# Following one electron out of an atom

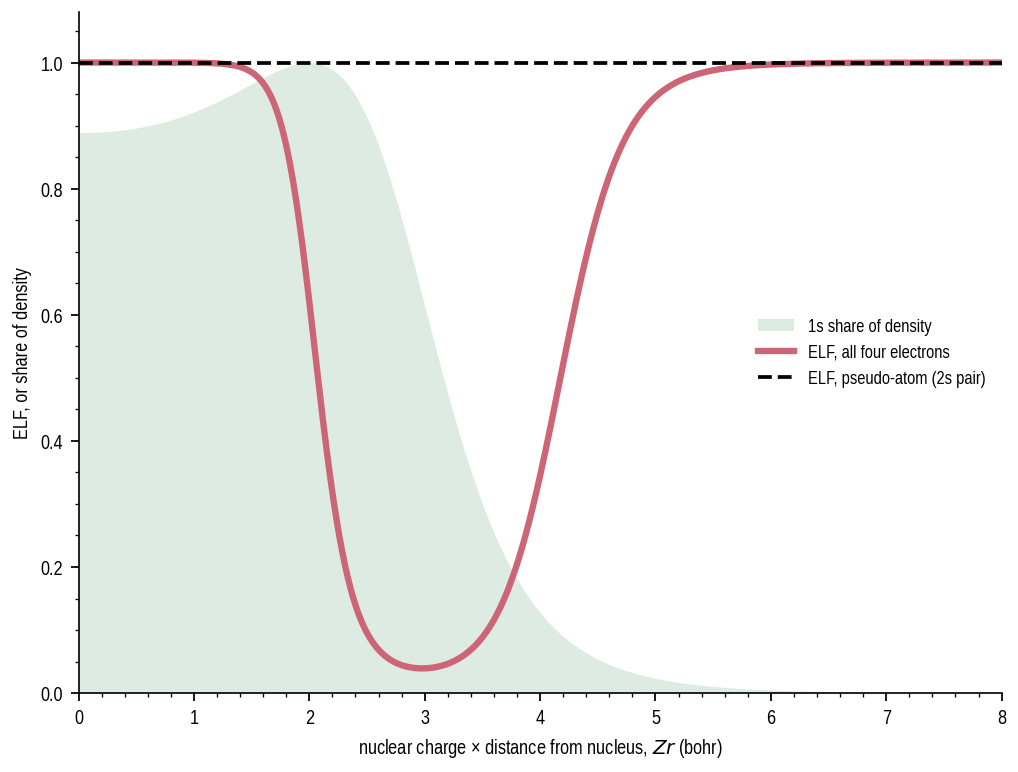

Four electrons fill 1s and 2s around a bare nucleus of charge $Z$; their mutual repulsion is left out. Pick one spin-up electron and move it outward. Only one other electron shares its spin. The electron localization function is $\mathrm{ELF}=1/(1+\chi^2)$, where $\chi$ measures how readily that other electron comes close, relative to a uniform gas of the same density.

1. **Start at the nucleus.** The green area stops short of the top, so 2s is present too, yet the red curve is at 1. Both s orbitals fall by the same fraction per step here. Locally they have the same shape, and the Pauli principle leaves no room for a second spin-up electron close by.

2. **Stop where the green area touches the top.** The 2s orbital has its node here, so all the density is 1s. Now look at the red curve directly below: it has already dropped well away from 1. The 2s orbital is zero at this point but not flat. A short step to either side finds it again, and with it the other electron.

3. **Go on to the bottom of the dip.** The ELF is about 0.04, so $\chi=\sqrt{1/0.04-1}\approx5$: the other electron comes close about five times as readily as in the gas. This is the boundary between the shells. For $Z=4$, divide the position on the axis by 4, and the boundary lies near 0.75 bohr in this model.

4. **Pause at $Zr=4$.** Compare the two heights. The 1s share is small, but the ELF is still far below 1. Here 2s is momentarily level while 1s falls steeply, and this contrast in slope gives a thin core tail a large effect.

5. **Leave the core behind.** The red curve joins the dashed line once the green area has practically vanished. The dashed pseudo-atom keeps only the 2s pair, so our electron has no partner of its own spin anywhere. Its ELF is 1 even across the dip, where the full atom has its shell boundary.